# Tungsten etchback in SF₆: does the fluorine supply cap the rate at every moment?

**Student:** I've invented a case that breaks your halogen-supply ceiling. A flat tungsten film covers a wafer 300 mm across. It is etched back in SF₆ and the tungsten leaves as WF₆. The feed is 2 × 10¹⁹ molecules per second. For the film I use a model with an assumed density of 6 × 10²² tungsten atoms per cm³. In the first 3 s after ignition, 16 nm of film disappear.

**Lecturer:** And what does the ceiling allow?

**Student:** It says

$$R\le R_c=\frac{aQ}{x\,n\,A}.$$

Here $R$ is the thickness lost per unit time, $Q$ the feed in molecules per second, $n$ the density of metal atoms and $A$ the exposed area. Each feed molecule carries $a$ halogen atoms, and each metal atom leaves with $x$ of them. SF₆ has $a=6$ and WF₆ has $x=6$, so $R_c=Q/(nA)$. That is 4.72 nm/s, or 14.1 nm in 3 s. My film lost more. Either the reading is impossible or fluorine atoms aren't conserved.

**Lecturer:** Neither follows. Your ceiling needs conservation and one more assumption. Write the balance and you'll see where it slips in. Let $N(t)$ be the number of fluorine atoms in the chamber that are not bound in WF₆. They may sit in the gas, on the walls or on the wafer. What changes $N$?

**Student:** The feed adds $aQ$ per second. Etching removes $xnAR$ per second, because $nAR$ tungsten atoms leave per second and each takes $x$ fluorine atoms. The pump removes some fluorine that is not bound in WF₆. Call that $\Phi$.

**Lecturer:** Then

$$\frac{dN}{dt}=aQ-\Phi-xnAR .$$

We keep these premises throughout: the exposed area stays constant until the film clears, every tungsten atom leaves as WF₆, the WF₆ stays intact until it is pumped out, and the feed is the sole inflow of fluorine. Now solve for the rate.

**Student:**

$$R=\frac{1}{xnA}\left(aQ-\Phi-\frac{dN}{dt}\right).$$

The pump can't return fluorine, so $\Phi\ge 0$. I drop it and get the ceiling.

**Lecturer:** You dropped two terms. What lets you drop the second?

**Student:** The derivative? I took the chamber to be in steady state.

**Lecturer:** That is the assumption. The sign of $\Phi$ is fixed, so discarding it gives an upper bound. The sign of $dN/dt$ is not fixed. While $N$ falls, $-dN/dt$ is positive, and the tungsten can consume more fluorine than the feed delivers.

**Student:** Couldn't I rescue the ceiling by pointing at the sulfur? It may hold on to some of its fluorine, so less than six atoms per molecule reach the tungsten.

**Lecturer:** Fluorine still attached to sulfur is counted in $N$ while it is in the chamber and in $\Phi$ when it is pumped away. It is already in the balance. Fluorine that leaves with sulfur lowers $R$, so it can't account for a reading that is too high.

## The first correction

**Student:** Then give me a ceiling that survives without the steady state. A derivative I don't know is no help.

**Lecturer:** Integrate it away. Let $h(t)$ be the thickness removed since ignition at $t=0$. Then

$$xnA\,h(t)=aQt+N(0)-N(t)-\int_0^t\Phi\,dt' .$$

Which terms have a known sign now?

**Student:** $N(t)$ is a number of atoms, so it can't be negative. The integral can't be negative either. Dropping both gives

$$h(t)\le \frac{aQt+N(0)}{xnA}=R_c\,(t+t_s),\qquad t_s=\frac{N(0)}{aQ}.$$

So the stored fluorine counts as $t_s$ extra seconds of feed.

**Lecturer:** Yes. Divide by $t$ and you have the corrected ceiling on the mean rate:

$$\bar R=\frac{h}{t}\le R_c\left(1+\frac{t_s}{t}\right).$$

The old result returns when $t_s/t$ goes to zero.

**Student:** I still need $N(0)$.

**Lecturer:** Say how the run begins. Suppose SF₆ flows steadily through the chamber before ignition and doesn't react. Count the gas first and leave the walls for later. An ideal gas at pressure $p$ and temperature $T$ in a volume $V$ holds $pV/(k_BT)$ molecules, each with $a$ fluorine atoms. Hence

$$t_s=\tau=\frac{pV}{k_BT\,Q}.$$

This is the content of the chamber divided by its throughput, which is the residence time of the gas.

**Student:** For my case I'll set a volume of 0.04 m³, a pressure of 4 Pa and a temperature of 300 K before ignition. That gives 3.86 × 10¹⁹ molecules and $\tau$ = 1.93 s. The ceiling for the first 3 s rises from 14.1 nm to 23.3 nm.

**Lecturer:** And your 16 nm lie between the two. The reading violates the steady-state ceiling and obeys the conservation of fluorine.

**Student:** Hold on. The discharge heats the gas and breaks up molecules. Your temperature and pressure are wrong a moment after ignition.

**Lecturer:** They don't have to be right then. They serve to count the atoms present at $t=0$. Heating the gas or splitting a molecule changes the pressure, but it creates no fluorine.

**Student:** Then I can shrink the correction by raising the flow. $Q$ is in the denominator of $\tau$.

**Lecturer:** It shrinks as a time. Look at it as a thickness:

$$\delta=R_c\tau=\frac{a\,pV}{x\,n\,A\,k_BT}.$$

**Student:** The flow has cancelled.

**Lecturer:** Because $\delta$ is the film thickness that the stored fluorine could remove if all of it left as WF₆. At fixed $p$, $V$ and $T$, doubling the flow doubles $R_c$ and halves $\tau$. In your case $\delta$ is 9.11 nm at any flow.

## What the rate itself does

**Student:** You've bounded a mean. I asked about the rate at every moment. Is there a corrected ceiling for $R(t)$?

**Lecturer:** Not from supply alone. The balance limits how much fluorine can be used, and says nothing about how fast the store is emptied. A simple model shows it. Let every fluorine atom in $N$, whatever molecule carries it, react with tungsten at a rate $k$ and be pumped away at a rate $1/\tau$. The gas is well mixed, the walls store nothing, and $k$ and $\tau$ are constant. Then

$$\frac{dN}{dt}=aQ-\frac{N}{\tau}-kN,\qquad N(0)=aQ\tau .$$

**Student:** That's linear. With $\kappa=k\tau$ I get

$$\frac{N(t)}{aQ\tau}=\frac{1+\kappa\,e^{-(1+\kappa)t/\tau}}{1+\kappa}.$$

At $t=0$ the right side is 1, as it should be. At long times it is $1/(1+\kappa)$, where feed and losses balance.

**Lecturer:** The tungsten consumes $xnAR=kN$, so the rate is

$$\frac{R(t)}{R_c}=\kappa\,\frac{N(t)}{aQ\tau}.$$

Read off both ends.

**Student:** It starts at $\kappa R_c$ and settles at $uR_c$, with

$$u=\frac{\kappa}{1+\kappa}.$$

Since $u<1$, the steady rate respects the old ceiling. But the starting rate exceeds it whenever $\kappa>1$, and a larger $k$ makes it as large as I like.

**Lecturer:** So supply alone sets no ceiling on $R$ at ignition. For $\kappa>1$ you can also find when the rate drops back to $R_c$. Set $R/R_c=1$.

**Student:** Multiplying by $1+\kappa$ gives $\kappa+\kappa^2e^{-(1+\kappa)t/\tau}=1+\kappa$. The exponential must equal $1/\kappa^2$, so

$$t_\times=\frac{2\ln\kappa}{1+\kappa}\,\tau .$$

**Lecturer:** Now integrate the rate to get the thickness:

$$h(t)=R_c\left[u\,t+u^2\tau\left(1-e^{-(1+\kappa)t/\tau}\right)\right].$$

**Student:** Why $u^2$? I'd have expected $u$. The stored atoms should have the same chance of reacting as the fed ones.

**Lecturer:** They do. Each atom either reacts or is pumped, and it reacts with probability $k/(k+1/\tau)=u$. But the chamber doesn't end up empty. The store falls from $aQ\tau$ to $aQ\tau/(1+\kappa)=(1-u)\,aQ\tau$. So a share $u$ of the initial store is released on balance, and a share $u$ of that release reaches the tungsten. That is where the two factors come from.

**Student:** Then your corrected ceiling is too generous. It credits the whole store.

**Lecturer:** It has to, as long as you don't know $k$. Let $\kappa$ grow without limit at a fixed $t>0$. Then $u\to1$, the exponential vanishes and $h\to R_c(t+\tau)$. The model comes as close to the corrected ceiling as you please, so no lower ceiling can hold for all $k$.

The thickness removed, $h(t)$, is plotted here against the time after ignition for three values of $\kappa$, with the feed fixed at 2 × 10¹⁹ molecules per second and $\tau$ at 1.93 s. As $\kappa$ grows, the model curve rises towards the corrected ceiling. Your reading lies above the steady-state ceiling, between the model curves for $\kappa=1$ and $\kappa=4$.

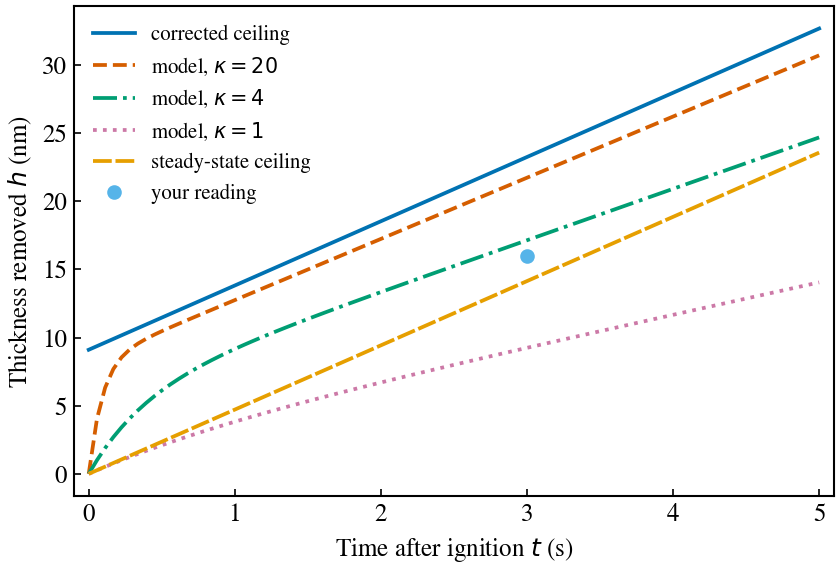

**Student:** Can I use my reading to find $\kappa$?

**Lecturer:** Within the model, yes. Setting $h$ = 16 nm at $t$ = 3 s gives $\kappa$ = 3.16. The rate then starts at 14.9 nm/s, falls through $R_c$ after 1.07 s and settles at 3.58 nm/s.

**Student:** So if I took my average as the steady rate, I'd be claiming that 113 percent of the fed fluorine ends up in WF₆.

**Lecturer:** And the model's steady share is 76.0 percent. The difference comes from the store.

## Two objections about the store

**Student:** You left out the walls. They can hold fluorine too.

**Lecturer:** Add it to $N(0)$. If a wall of area $A_w$ carries $\sigma$ releasable fluorine atoms per unit area, then

$$t_s=\tau+\frac{\sigma A_w}{aQ}.$$

Assume 10¹⁵ atoms per cm² on an assumed wall area of 0.8 m². What do you get?

**Student:** An extra 0.0667 s. That's less than a tenth of the gas term.

**Lecturer:** For that assumed coverage. The wall store would equal the gas store at 2.90 × 10¹⁶ atoms per cm².

**Student:** Second objection. You make the correction sound as if it could go one way, upward. What if I strike the plasma in argon and open the SF₆ valve afterwards?

**Lecturer:** Then start the clock when the valve opens. With clean walls $N(0)=0$, and the integrated balance gives $h\le R_ct$. The old ceiling holds for the mean rate from the first moment. In the model, with the same $k$ and $\tau$, the solution becomes

$$\frac{N(t)}{aQ\tau}=\frac{1-e^{-(1+\kappa)t/\tau}}{1+\kappa}.$$

**Student:** So $N$ rises. The derivative is positive and the rate stays below its steady value while the chamber fills.

**Lecturer:** Right. Integrate that rate as well and compare the two starts. The prefilled chamber is ahead by

$$\Delta h=u\,R_c\tau\left(1-e^{-(1+\kappa)t/\tau}\right),$$

which tends to $u\delta$. With your $\kappa$ that is 6.92 nm. Here a single factor $u$ appears, as you expected earlier, because both chambers end with the same content and differ by the whole initial store.

## How large it is for the whole etchback

**Student:** Fine, but my 3 s were chosen to embarrass you. What happens over a full etchback?

**Lecturer:** Take a prefilled chamber with gas storage alone, so $t_s=\tau$. Compare different durations, each before the film clears.

| Time after ignition (s) | Steady-state ceiling on $h$ (nm) | Corrected ceiling on $h$ (nm) | Increase (percent) |
|---:|---:|---:|---:|
| 1 | 4.72 | 13.8 | 193 |
| 3 | 14.1 | 23.3 | 64.4 |
| 10 | 47.2 | 56.3 | 19.3 |
| 60 | 283 | 292 | 3.22 |

**Student:** The gap between the two columns is the same in every row.

**Lecturer:** It is $\delta$. The store is spent once, while the feed keeps coming, so the relative correction falls as $1/t$. Now let the film be 400 nm thick and ask for the shortest time in which it can clear.

**Student:** From $H\le R_c(t+\tau)$ I get $t\ge H/R_c-\tau$. The steady-state ceiling demands at least 84.82 s, and the corrected one 82.89 s.

**Lecturer:** Turn that into a mean rate for clearing the film. For $H>\delta$,

$$\bar R\le\frac{R_c}{1-\delta/H}=R_c\left(1+\frac{\delta}{H}+\dots\right).$$

The ceiling rises by 2.33 percent.

**Student:** And the model's actual rate, with the $\kappa$ from my reading?

**Lecturer:** Once the exponential has died out, $h=uR_c(t+u\tau)$. The mean rate is

$$\bar R=uR_c\left(1+\frac{u\tau}{t}\right).$$

The film clears after 110.2 s, and the mean rate exceeds the steady one by 1.33 percent.

**Student:** Then let me restate the result. $R\le aQ/(xnA)$ holds at any moment when the amount of fluorine in the chamber not bound in WF₆ is not falling. For an average from ignition onward, I add the stored fluorine to the supply, which multiplies the ceiling by $1+t_s/t$.

**Lecturer:** And in your model etchback the gas store is worth 9.11 nm of tungsten. That is 64.4 percent of what the steady-state ceiling allows in the first 3 s, and 2.28 percent of the 400 nm film.